# Sheet density of the electron gas under a pinned surface

## 1. Premises and conventions

The coordinate $z$ runs from the free surface at $z=0$ into the crystal. The barrier fills $0<z<d$ and GaN fills $z>d$. The elementary charge is $q>0$. Fields and polarisations are components along $+z$. Energies are electron energies, so the conduction-band edge $E_C(z)$ obeys, within each layer,

$$\frac{dE_C}{dz}=q\,\mathcal E(z),$$

because the force on an electron is $-q\mathcal E=-dE_C/dz$.

**P1. Layers.** All quantities depend on $z$ alone. Each layer is a linear dielectric with a constant built-in polarisation, the sum of its spontaneous and piezoelectric parts at fixed strain:

$$D=\varepsilon\mathcal E+P_1\quad(0<z<d),\qquad D=\varepsilon_s\mathcal E+P_2\quad(z>d).$$

Here $\varepsilon$ and $\varepsilon_s$ are absolute permittivities along the polar axis.

**P2. Charges.** The barrier is undoped and holds no mobile charge. The GaN holds electrons of density $n(z)$ and no other free charge. No free charge sits in the interface plane.

**P3. Buffer.** The buffer is field-free in depth: $\mathcal E\to0$ as $z\to\infty$.

**P4. Surface.** The structure is in equilibrium with one Fermi energy $\mu$. Surface states pin the band edge at

$$E_C(0^+)-\mu=q\phi_b ,$$

with $\phi_b>0$ independent of the charge that the states hold.

**P5. Band offset.** At the interface $E_C(d^-)-E_C(d^+)=\Delta E_c>0$.

Two quantities describe the electron gas: its sheet density and the height of the Fermi energy above the GaN band edge at the interface,

$$n_s=\int_d^\infty n(z)\,dz,\qquad E_F=\mu-E_C(d^+).$$

## 2. The interface polarisation charge

The bound charge density is $\rho_b=-dP/dz$. Its integral across the interface gives the sheet charge

$$\sigma=-\int_{d^-}^{d^+}\frac{dP}{dz}\,dz=P_1-P_2 .$$

The case treated is $\sigma>0$: the polarisation component along $+z$ is larger in the barrier than in GaN. This bound charge is positive and attracts electrons to the interface.

## 3. The field in the barrier

**Step 1: field on the GaN side.** Gauss's law for the free charge is $dD/dz=-qn$. Since $P_2$ is constant, $\varepsilon_s\,d\mathcal E/dz=-qn$. Integration from $d^+$ to infinity, with P3, gives

$$0-\varepsilon_s\mathcal E(d^+)=-qn_s\quad\Rightarrow\quad \varepsilon_s\mathcal E(d^+)=qn_s .$$

**Step 2: crossing the interface.** No free charge lies in the interface plane, so $D$ is continuous there. With $\mathcal E_b$ the field in the barrier,

$$\varepsilon\mathcal E_b+P_1=qn_s+P_2\quad\Rightarrow\quad \varepsilon\mathcal E_b=qn_s-\sigma .$$

**Step 3: uniformity.** The barrier interior holds no free charge and $P_1$ is constant. Hence $\mathcal E_b$ has the same value throughout $0<z<d$.

For $qn_s<\sigma$ the barrier field is negative. It points to the surface, and $E_C$ falls from the surface to the interface.

## 4. Closing the band diagram

Follow the conduction-band edge from the surface to the GaN side of the interface:

- at the surface, $E_C(0^+)=\mu+q\phi_b$;
- across the barrier, $E_C(d^-)=\mu+q\phi_b+q\mathcal E_bd$;
- across the offset, $E_C(d^+)=\mu+q\phi_b+q\mathcal E_bd-\Delta E_c$.

By definition $E_C(d^+)=\mu-E_F$. Therefore

$$-\mathcal E_bd=\phi_b-\frac{\Delta E_c}{q}+\frac{E_F}{q}\equiv V_b .$$

$V_b$ is the fall of $E_C/q$ across the barrier. Insert $\mathcal E_b=(qn_s-\sigma)/\varepsilon$:

$$\boxed{\,qn_s=\sigma-\frac{\varepsilon}{d}\left(\phi_b-\frac{\Delta E_c}{q}+\frac{E_F}{q}\right)}$$

The signs follow from the path. A higher surface barrier needs a larger fall across the barrier, hence a larger uncompensated charge $\sigma-qn_s$. The band offset supplies part of the descent and so raises $n_s$. Filling the well raises $\mu$ above the GaN edge by $E_F$ and lowers $n_s$.

This relation holds for any description of the electrons that satisfies P1 to P5. It contains two unknowns, $n_s$ and $E_F$. A second relation comes from the statistics of the gas.

## 5. Where the balancing charge sits

Let the field outside the crystal vanish, and let $\sigma_{ss}$ be the free sheet charge in the surface states. Gauss's law at $z=0$ gives

$$\sigma_{ss}=D(0^+)=\varepsilon\mathcal E_b+P_1=qn_s-\sigma+P_1=qn_s+P_2 .$$

Deep in the buffer $D=P_2$. A back face with zero field outside then carries the free charge $-P_2$. The free charges add up to

$$(qn_s+P_2)-qn_s-P_2=0 .$$

The back-face charge does not depend on $n_s$. Two states of the structure that differ by $\delta n_s$ in the gas therefore differ by $+q\,\delta n_s$ in the surface states. Each electron added to the gas is matched by one electron removed from the surface states. The polarisation charge $\sigma$ is bound; it sets the field that drives this transfer and supplies no electrons itself.

## 6. The Fermi level as a function of density

**P6. Electron gas.** The electrons in GaN form a local Fermi gas with a sharp Fermi edge, two spin states and an isotropic parabolic mass $m$. The buffer is a half-space.

Write $x=z-d$ and $w(x)=\mu-E_C$, so that $w(0^+)=E_F$.

**Local density.** States are filled up to $k_F$ with $\hbar^2k_F^2/2m=w$. Counting them gives

$$n=2\int_0^{k_F}\frac{4\pi k^2\,dk}{(2\pi)^3}=\frac{k_F^3}{3\pi^2}=\frac{(2mw)^{3/2}}{3\pi^2\hbar^3}\qquad(w>0),$$

and $n=0$ for $w\le0$.

**Poisson equation.** From $w'=-q\mathcal E$ and $\varepsilon_s\mathcal E'=-qn$,

$$w''=\frac{q^2}{\varepsilon_s}\,n(w).$$

**Behaviour in depth.** P3 gives $w'\to0$. Hence $w'(x)=-\int_x^\infty w''\,dx'\le0$, and $w$ does not increase. Let $n_s>0$, so that $w(0^+)>0$.

- If $w$ tended to a positive limit, $w''$ would tend to a positive constant, against $w'\to0$.
- If $w$ reached zero at some point, $n$ would vanish beyond it, since $w$ does not increase. Then $w''=0$ and $w'=0$ there, and $w$ would stay at zero.

Both cases leave $w\to0$ in depth.

**First integral.** Multiply the Poisson equation by $w'$ and integrate from $x$ to infinity:

$$\tfrac12w'^2=\frac{q^2}{\varepsilon_s}\,\Pi(w),\qquad \Pi(w)=\int_0^w n(u)\,du=\frac{2(2m)^{3/2}w^{5/2}}{15\pi^2\hbar^3}.$$

At the interface $w'(0^+)=-q\mathcal E(d^+)=-q^2n_s/\varepsilon_s$. Thus

$$\frac{q^2n_s^2}{2\varepsilon_s}=\Pi(E_F).$$

Solving for the Fermi level,

$$\boxed{\,E_F(n_s)=\left[\frac{15\pi^2\hbar^3q^2n_s^2}{4\varepsilon_s(2m)^{3/2}}\right]^{2/5}}$$

so $E_F\propto n_s^{4/5}$ and $dE_F/dn_s=4E_F/(5n_s)$.

## 7. Profile and mean depth of the gas

Set $\kappa=q^2(2m)^{3/2}/(3\pi^2\hbar^3\varepsilon_s)$. The first integral becomes $w'=-\sqrt{4\kappa/5}\;w^{5/4}$, with the minus sign because $w$ does not increase. Then

$$\frac{d}{dx}\,w^{-1/4}=-\tfrac14w^{-5/4}w'=\sqrt{\frac{\kappa}{20}} .$$

Integration from the interface gives

$$w(x)=\frac{E_F}{(1+x/\ell)^4},\qquad \frac1\ell=E_F^{1/4}\sqrt{\frac{\kappa}{20}} .$$

The slope at the interface is $-4E_F/\ell=-q^2n_s/\varepsilon_s$, so

$$\ell=\frac{4\varepsilon_sE_F}{q^2n_s}.$$

The density follows $n\propto w^{3/2}\propto(1+x/\ell)^{-6}$. Its mean depth is

$$\bar z=\ell\,\frac{\int_0^\infty t(1+t)^{-6}dt}{\int_0^\infty(1+t)^{-6}dt}=\frac{\ell}{4}=\frac{\varepsilon_sE_F}{q^2n_s}.$$

The same value follows from electrostatics. The rise of $E_C$ from the interface into the depth is $E_F$, and

$$E_F=\int_0^\infty q\mathcal E\,dx=\frac{q^2}{\varepsilon_s}\int_0^\infty\!\!\int_x^\infty n(x')\,dx'\,dx=\frac{q^2}{\varepsilon_s}\int_0^\infty x'n(x')\,dx'=\frac{q^2n_s\bar z}{\varepsilon_s}.$$

The boxed relation of section 4 can therefore be written as

$$qn_s\left(\frac d\varepsilon+\frac{\bar z}{\varepsilon_s}\right)=\frac{\sigma d}{\varepsilon}-\phi_b+\frac{\Delta E_c}{q}.$$

The gas acts as a charge sheet displaced from the interface by its mean depth.

## 8. Threshold and uniqueness

Let $\phi_b>\Delta E_c/q$ and define

$$d_c=\frac{\varepsilon}{\sigma}\left(\phi_b-\frac{\Delta E_c}{q}\right).$$

Multiply the sheet-density relation by $d/\varepsilon$ and collect the unknown on the left:

$$\frac{qn_sd}{\varepsilon}+\frac{E_F(n_s)}{q}=\frac{\sigma}{\varepsilon}(d-d_c).$$

The left side rises strictly from zero to infinity as $n_s$ runs from zero to infinity. Two consequences follow.

- For $d>d_c$ there is one positive solution $n_s$.
- For $d\le d_c$ there is no positive solution. The gas is absent.

**Just above threshold.** As $n_s\to0$, the first term on the left vanishes as $n_s$ and the second as $n_s^{4/5}$. The second term dominates, so

$$E_F\to\frac{q\sigma}{\varepsilon}(d-d_c),\qquad n_s\propto(d-d_c)^{5/4}\qquad(d\to d_c^+).$$

**Thick barrier.** Here $V_b>0$, so $n_s<\sigma/q$ and $E_F<E_F(\sigma/q)$. The bracket in the sheet-density relation stays bounded while its prefactor falls as $1/d$. Hence $n_s\to\sigma/q$ from below as $d\to\infty$.

**Scaled form.** With $y=qn_s/\sigma$ and $E_\sigma=E_F(\sigma/q)$ the equation reads

$$y+a\,y^{4/5}=r,\qquad a=\frac{\varepsilon E_\sigma}{qd\sigma},\qquad r=1-\frac{d_c}{d}.$$

Given $y$, the Fermi level is $E_F=E_\sigma y^{4/5}$.

**Check on the empty barrier.** The barrier edge is linear in $z$. It lies $q\phi_b$ above $\mu$ at the surface and $\Delta E_c-E_F$ above $\mu$ at the interface. If $E_F<\Delta E_c$, both ends lie above $\mu$, and so does every point between them. With a sharp Fermi edge the barrier then holds no electrons, as P2 requires. Holes are absent from the barrier if its band gap exceeds the largest height of its conduction edge above $\mu$.

## 9. Response to the surface barrier and to thickness

Differentiate the sheet-density relation, multiplied by $d/\varepsilon$, with respect to $\phi_b$ at fixed $\sigma$, $d$ and $\Delta E_c$:

$$\left(\frac d\varepsilon+\frac{1}{q^2}\frac{dE_F}{dn_s}\right)\frac{\partial(qn_s)}{\partial\phi_b}=-1 .$$

With $dE_F/dn_s=4E_F/(5n_s)=4q^2\bar z/(5\varepsilon_s)$ this becomes

$$\frac{\partial(qn_s)}{\partial\phi_b}=-C,\qquad \frac1C=\frac d\varepsilon+\frac{4\bar z}{5\varepsilon_s}.$$

$C$ is a capacitance per area: the barrier in series with a layer of GaN of thickness $4\bar z/5$. The factor $4/5$ appears because the mean depth itself shrinks as the gas fills, $\bar z\propto E_F/n_s\propto n_s^{-1/5}$.

For the thickness at fixed $\phi_b$, differentiate $qn_s=\sigma-\varepsilon V_b/d$:

$$q\frac{\partial n_s}{\partial d}=\frac{\varepsilon V_b}{d^2}-\frac{\varepsilon}{qd}\frac{dE_F}{dn_s}\frac{\partial n_s}{\partial d}\quad\Rightarrow\quad \frac{\partial(qn_s)}{\partial d}=\frac{CV_b}{d}.$$

Since $V_b>0$, a thicker barrier holds a denser gas.

## 10. Numerical illustration

Take a model barrier of Al$_x$Ga$_{1-x}$N with $x=$ 0.25 and $d=$ 25 nm on GaN, with a bare pinned surface.

**Inputs.** The static relative permittivity of GaN parallel to the polar axis is 10.4 at 300 K (compiled value, Ioffe Institute). The other parameters are assumed:

- relative permittivity of the barrier: 10;
- interface charge $\sigma/q=s_1x$ with $s_1=$ 5 × 10¹³ cm$^{-2}$;
- band offset $\Delta E_c=c_1x$ with $c_1=$ 1.5 eV;
- surface barrier $\phi_b=$ 1.4 V;
- electron mass in GaN: 0.2 free-electron masses;
- a barrier band gap larger than $q\phi_b$.

The sharp Fermi edge of P6 is kept. The results are those of this model.

**Step 1: derived parameters.** The interface charge is $\sigma/q=$ 1.25 × 10¹³ cm$^{-2}$ and the offset is $\Delta E_c=$ 0.375 eV.

**Step 2: threshold.** The threshold thickness is $d_c=$ 4.53 nm. It is smaller than $d$, so the gas exists.

**Step 3: scaled equation.** The reference Fermi level is $E_\sigma=$ 0.371 eV. The coefficients are $a=$ 0.0656 and $r=$ 0.819. The root of $y+ay^{4/5}=r$ is $y=$ 0.766.

**Step 4: Fermi level.** $E_F=E_\sigma y^{4/5}=$ 0.299 eV. This is below $\Delta E_c$, so the barrier holds no electrons, as assumed.

**Step 5: terms of the result.** Dividing the sheet-density relation by $q$ gives the following balance.

| Term | Contribution to $n_s$ in cm$^{-2}$ |
|---|---|
| $\sigma/q$ | 1.25 × 10¹³ |
| $-\varepsilon\phi_b/(qd)$ | −3.09 × 10¹² |
| $+\varepsilon\Delta E_c/(q^2d)$ | 8.29 × 10¹¹ |
| $-\varepsilon E_F/(q^2d)$ | −6.62 × 10¹¹ |
| sum: $n_s$ | 9.57 × 10¹² |

**Step 6: field and depth.** The barrier field is $\mathcal E_b=$ −5.30 × 10⁵ V/cm; its negative sign means that it points to the surface. The mean depth of the gas below the interface is $\bar z=$ 1.80 nm.

**Step 7: response.** A change of the pinning level changes the density at the rate $\partial n_s/\partial\phi_b=$ −2.09 × 10¹² cm$^{-2}$ V$^{-1}$. A change of thickness changes it at the rate $\partial n_s/\partial d=$ 1.11 × 10¹¹ cm$^{-2}$ nm$^{-1}$.

The sheet density of the model structure is $n_s=$ 9.57 × 10¹² cm$^{-2}$, a fraction 0.766 of the interface polarisation charge.

Step 3, the solution of the scaled equation, is repeated here over a range of barrier thicknesses at fixed $x=$ 0.25 and $\phi_b=$ 1.4 V, and the resulting $n_s$ is plotted beside the same relation without its $E_F$ term. The gas appears at $d_c=$ 4.53 nm, and its density then rises towards $\sigma/q$ from below. Filling the well lowers the density above threshold, and the gap between the two curves narrows again for thick barriers.

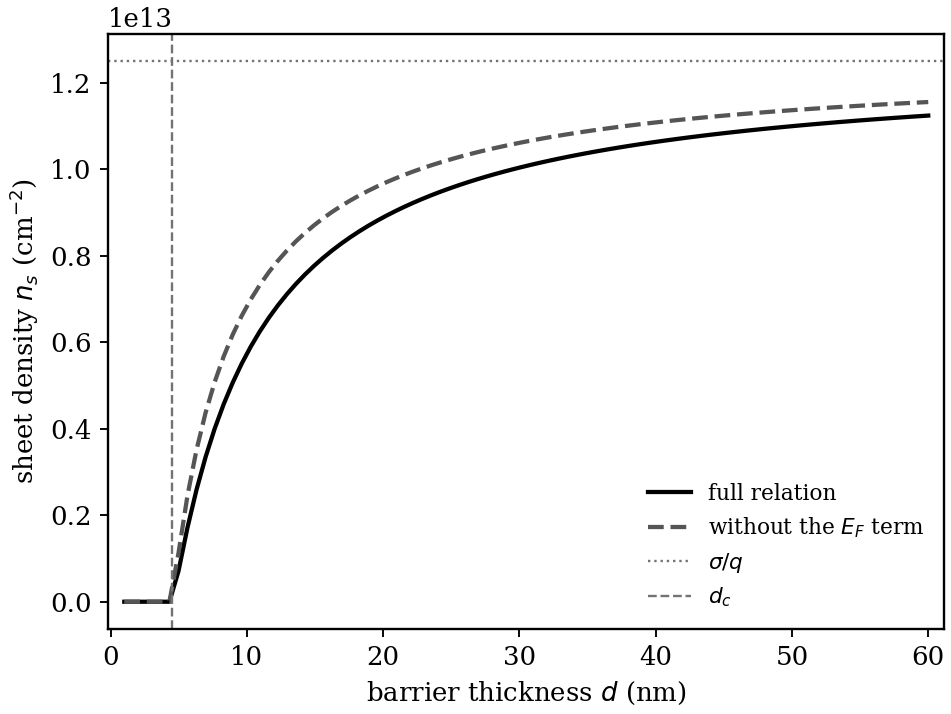

